# A stress diffusivity from a threshold and a clock

Current in a copper line pushes atoms away from the cathode end, where tension builds until a void nucleates. The model below has both ends blocked, constant temperature and rapid pulses of fixed peak current, switched on for a fraction $r$ of the time. One feature of each solid curve is a time; another is a duty at which waiting no longer helps.

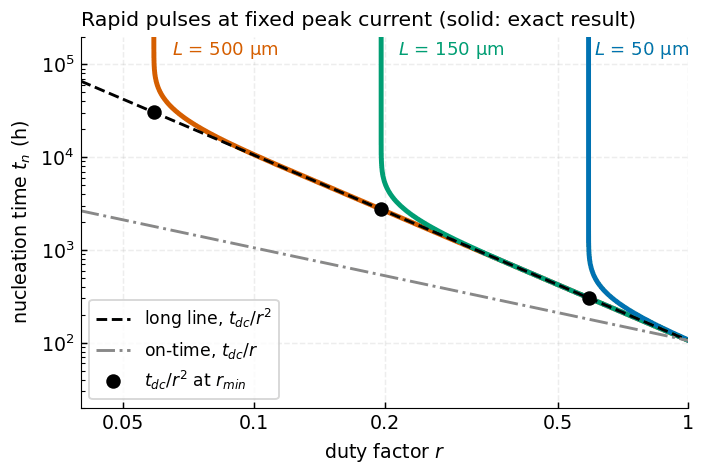

## The slope: stress spreads

The stored stress grows with on-time, as $rt$. It spreads during the off-time too, over a width proportional to $\sqrt{\kappa t}$, where $\kappa$ is the stress diffusivity. Tension at the cathode therefore grows as $r\sqrt t$. Reaching a fixed critical rise $\sigma_c$ takes $t_n\propto 1/r^2$: the dashed line drops two decades in time per decade in duty. Its value at $r=1$ is

$$t_{dc}=\frac{\pi\sigma_c^2}{4\kappa G^2},$$

with $G$ the peak driving force per atomic volume.

## The wall: stress balances the wind

In a line of finite length $L$, spreading ends. The final stress gradient $rG$ cancels the average push, with tension at one end and equal compression at the other. The cathode tension stops at $rGL/2$, so nucleation requires $r$ to exceed

$$r_{min}=\frac{2\sigma_c}{GL}.$$

This is where each solid curve turns vertical. Diffusivity is absent: it sets how fast the balance arrives, not where it lies.

Both results contain the ratio $\sigma_c/G$. Eliminating it gives

$$\kappa=\frac{\pi L^2r_{min}^2}{16\,t_{dc}}.$$

Read the teal wall's position on the duty axis and use $t_{dc}=106$ h: $\kappa$ comes out near 1.6–1.7 µm²/h. Neither the critical stress nor the driving force had to be known.

The black dots show the same link as a time. Their height, $t_{dc}/r_{min}^2=\pi L^2/(16\kappa)$, is the time for stress to diffuse a distance $\sqrt{\kappa t}\approx0.44L$. Near that height, each solid curve has left the dashed line: the stress has felt the far end.